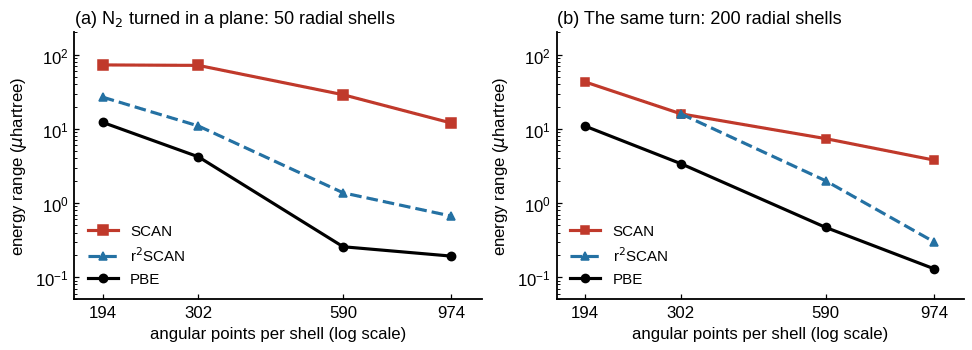

Nothing outside this nitrogen molecule singles out a direction, so turning it should cost no energy. Every height here is therefore numerical error. We integrate the exchange-correlation energy on shells of points around each nucleus, and those points keep their laboratory directions while the bond turns. The density is held fixed relative to the bond.

Start with black in the left panel, the functional PBE. From 194 to 302 points per shell, the range falls about threefold. Denser shells resolve finer angular detail.

Now follow red, SCAN, over the same step. Half as many points again, and what do they buy? The integrand must still contain detail too fine for either rule.

Where does it come from? Stay at 302 points and compare red with blue, r²SCAN, a smoother relative of SCAN. They differ by a factor of six or seven. Keep your finger on 302 and cross to the right panel, where only the number of shells has changed. Look at what has become of that factor.

So at 302 points, the separation came from the *radial* grid. A sharp feature in space can cut neighbouring shells at different angles. With few shells, each cut leaves its own wiggle in the angular sum; with many, the wiggles blend. Radial and angular errors are not separate accounts.

Blue, though, rose by almost half at 302 as shells were added, while at 974 it more than halved. Contributions to the range carry signs, and a coarse grid can profit from cancellation.

Finally, go right from 302 in this panel. The points per shell grow about threefold. Red falls by a factor of about four, blue by about fifty. Here is a difference that 200 shells have not removed. SCAN's abrupt internal switching function is a likely cause, but r²SCAN also changes the gradient terms, and these curves cannot separate the two.

So before you pay for more angular points, add shells and see whether the curve moves. SCAN's was still moving between 100 and 200.